# The activation energy of oxidation from the etch per cycle

**Student:** The exercise concerns thermal atomic layer etching of a model TiN film. Each cycle oxidises the film with O₂ at fixed pressure and temperature $T$ for a time $t$, then removes the oxide with HF. From the etch per cycle $\varepsilon$ I am to infer the oxidation rate constant, its activation energy and their errors. The readings were made up for the exercise:

| Run | $T$ (K) | $t$ (s) | $\varepsilon$ (nm) |
|---|---|---|---|
| 1 | 600 | 10 | 0.25 |
| 2 | 625 | 10 | 0.38 |
| 3 | 650 | 10 | 0.61 |
| 4 | 675 | 10 | 0.87 |
| 5 | 700 | 10 | 1.31 |
| 6 | 650 | 2.5 | 0.30 |
| 7 | 650 | 40 | 1.22 |

Each has an independent relative standard error $s$ of 3 %, rounding included, while $T$ and $t$ are taken as free of error. Why can't I read the activation energy straight from an Arrhenius plot of $\varepsilon$?

**Lecturer:** Because $\varepsilon$ is a thickness, which need not be proportional to the rate constant. Assume a flat, dense oxide formed by $\mathrm{TiN+O_2\to TiO_2+\tfrac12N_2}$, with the nitrogen escaping freely. Neutral O₂ dissolves at the outer surface with number density $C$ and crosses the oxide by quasi-steady diffusion with coefficient $D$. It reacts so fast at the interface that its density there vanishes. The flux through a thickness $x$ is then $DC/x$, and each molecule adds the volume $V_{\mathrm{TiO_2}}$ of one formula unit:

$$\frac{dx}{dt}=\frac{DCV_{\mathrm{TiO_2}}}{x}.$$

Starting from bare TiN, this integrates to $x^2=Bt$, with $B=2DCV_{\mathrm{TiO_2}}$.

Assume next that HF removes all the oxide and no TiN, so that every cycle restarts at $x=0$. Conservation of titanium gives

$$\varepsilon=r\sqrt{Bt},\qquad r=\frac{V_{\mathrm{TiN}}}{V_{\mathrm{TiO_2}}}.$$

For this ratio of volumes per formula unit we take an assumed, temperature-independent value of 0.6. Finally let $B=B_0e^{-\beta E_B}$, with $\beta=1/(k_BT)$ and constant $B_0$ and $E_B$. At fixed pressure and time, the apparent activation energy is

$$E_{\mathrm{app}}\equiv-\frac{\partial\ln\varepsilon}{\partial\beta}=\frac{E_B}{2}.$$

Since $B$ contains the product $DC$, the energy $E_B$ combines the temperature dependences of diffusion and dissolution.

**Student:** But if the interface reaction limited the growth, $\varepsilon$ would be proportional to its rate constant. The plot would be just as straight, and doubling the slope would be wrong.

**Lecturer:** The time dependence separates the two cases. Let the interface consume a flux $\kappa C_i$, where $C_i$ is the oxygen density there. Equating this to $D(C-C_i)/x$ gives the flux $C/(x/D+1/\kappa)$, and integration yields

$$t=\frac{x^2}{B}+\frac{x}{K},\qquad K=\kappa CV_{\mathrm{TiO_2}}.$$

Let $K$ follow an Arrhenius law with energy $E_K$, and call $f=x^2/(Bt)$ the diffusive share of the time. Differentiation gives

$$d\ln t=(1+f)\,d\ln x-f\,d\ln B-(1-f)\,d\ln K.$$

Holding first the temperature and then the time fixed, we find

$$n\equiv\frac{\partial\ln\varepsilon}{\partial\ln t}=\frac{1}{1+f},\qquad E_{\mathrm{app}}=(1-n)E_B+(2n-1)E_K.$$

Diffusion control means $n=1/2$, and your case means $n=1$. Runs 6 and 7 give the mean exponent over their interval of $\ln t$. To first order each $\ln\varepsilon$ has standard error $s$, so

$$\bar n=\frac{\ln(\varepsilon_7/\varepsilon_6)}{\ln(t_7/t_6)},\qquad \sigma_n=\frac{\sqrt2\,s}{\ln(t_7/t_6)}.$$

**Student:** I get 0.506 ± 0.015. That is within one standard error of $1/2$, and 32 standard errors below 1. So I give up interface control and adopt $n=1/2$ for the whole temperature range. How do I fit the other runs?

**Lecturer:** For the $N=5$ runs at equal time, put $y_i=\ln(\varepsilon_i/\mathrm{nm})$ and $u_i=\beta_i-\bar\beta$, with bars denoting means over these runs. The model is the line $y=y_*-E_{\mathrm{app}}u$. The $y_i$ have equal errors, so we minimise the unweighted sum of squared residuals. Because $\sum u_i=0$, the two normal equations decouple:

$$y_*=\bar y,\qquad E_B=2E_{\mathrm{app}}=-\frac{2}{S}\sum_i u_iy_i,\qquad S=\sum_i u_i^2.$$

The line passes through the geometric mean $\varepsilon_*=e^{\bar y}$ nm at the temperature $T_*=1/(k_B\bar\beta)$. The rate constant there and the prefactor are

$$B_*=\frac{\varepsilon_*^2}{r^2t},\qquad B_0=B_*e^{\bar\beta E_B}.$$

**Student:** The data give $\bar\beta$ = 17.91 eV⁻¹, $S$ = 4.77 eV⁻² and $\varepsilon_*$ = 0.581 nm at $T_*$ = 648 K. The apparent activation energy is 0.600 eV, so the model has $E_B$ = 1.20 eV, $B_*$ = 0.0937 nm²/s and $B_0$ = 2.0 × 10⁻⁶ cm²/s. The squared residuals, divided by $s^2$, sum to $\chi^2$ = 2.5, against an expectation of $N-2=3$.

The five readings at $t$ = 10 s lie close to the fitted line when I plot $\varepsilon$ on a logarithmic axis against $\beta$. The rate constant, drawn as $\varepsilon_*B/B_*$ so that the two lines cross at $\bar\beta$, falls twice as steeply: its slope gives $E_B$ = 1.20 eV, while that of the readings gives only $E_{\mathrm{app}}$ = 0.600 eV.

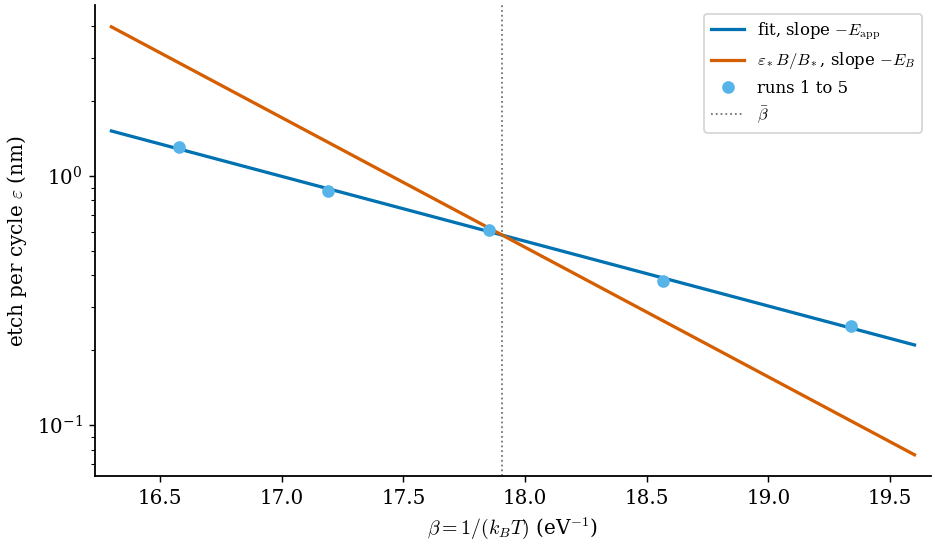

A square root halves relative errors, though. Shouldn't that work in my favour?

**Lecturer:** It halves them on the way from $B$ to $\varepsilon$. You are going backwards, so they double. Small reading errors $\delta y_i=\delta\varepsilon_i/\varepsilon_i$ produce

$$\delta E_B=-\frac{2}{S}\sum_i u_i\,\delta y_i,\qquad \delta\ln B_*=\frac{2}{N}\sum_i\delta y_i.$$

For independent errors the variances add:

$$\sigma_E=\frac{2s}{\sqrt S},\qquad \sigma_{\ln B_*}=\frac{2s}{\sqrt N}.$$

These are 0.027 eV and 2.7 %. The covariance of the two estimates is proportional to $\sum u_i$ and therefore vanishes. From $\delta\ln B_0=\delta\ln B_*+\bar\beta\,\delta E_B$ it follows that

$$\sigma_{\ln B_0}=2s\sqrt{\frac1N+\frac{\bar\beta^2}{S}}.$$

**Student:** That is 0.49, a factor of 1.6 in $B_0$. How can $B_*$ be good to a few percent when its prefactor is so uncertain?

**Lecturer:** The prefactor is an extrapolation to $\beta=0$, which multiplies the error in the energy by $\bar\beta$. The covariance of $\ln B_0$ and $E_B$ is $\bar\beta\sigma_E^2$, so their correlation coefficient is $\bar\beta\sigma_E/\sigma_{\ln B_0}$ = 0.9985. In $\ln B_*=\ln B_0-\bar\beta E_B$ the contribution of $\delta E_B$ cancels. Report the uncorrelated pair $B_*$ and $E_B$.

**Student:** I still distrust the assumed volume ratio, and my thickness scale could be wrong too.

**Lecturer:** A common scale factor shifts all $y_i$ equally, and $\sum u_i=0$ removes that shift from $E_B$. The ratio $r$ does not enter $E_B$ at all. Both affect the rate constant: the data determine $r^2B$, so a small relative error in $r$ gives $\delta\ln B_*=-2\,\delta r/r$.

An additive error does change the energy. Suppose HF also removes a thickness $d$ of TiN in each cycle, independent of temperature. To first order $\delta y_i=d/\varepsilon_i$, and

$$\delta E_B=-\frac{2d}{S}\sum_i\frac{u_i}{\varepsilon_i}.$$

The cold runs gain the most in relative terms, which flattens the line. For an assumed $d$ of 0.02 nm, the fitted $E_B$ comes out too low by 0.047 eV, more than $\sigma_E$.

**Student:** Then the factor of two needs an error as well, since I set $n=1/2$ from a noisy exponent.

**Lecturer:** Take the fitted slope as the local one at 650 K, and solve the mixed-control relation for $E_B$:

$$E_B=\frac{E_{\mathrm{app}}-(2n-1)E_K}{1-n},\qquad \left.\frac{\partial E_B}{\partial n}\right|_{n=1/2}=4\,(E_{\mathrm{app}}-E_K).$$

Since $f\le1$, the exponent cannot lie below $1/2$ in this model. If it lies $\sigma_n$ above, then for an assumed $E_K$ of 1.5 eV the inferred $E_B$ falls by 0.055 eV to first order. That also exceeds $\sigma_E$.

Your result is therefore $E_B$ = (1.20 ± 0.03) eV, with the error covering the scatter of the readings. It rests on the premises of the model: growth is parabolic at all five temperatures, every cycle starts from bare TiN, and HF removes the oxide and nothing else; $r$, $B_0$ and $E_B$ do not depend on temperature; and $T$ and $t$ are free of error, while the readings have independent relative errors $s$.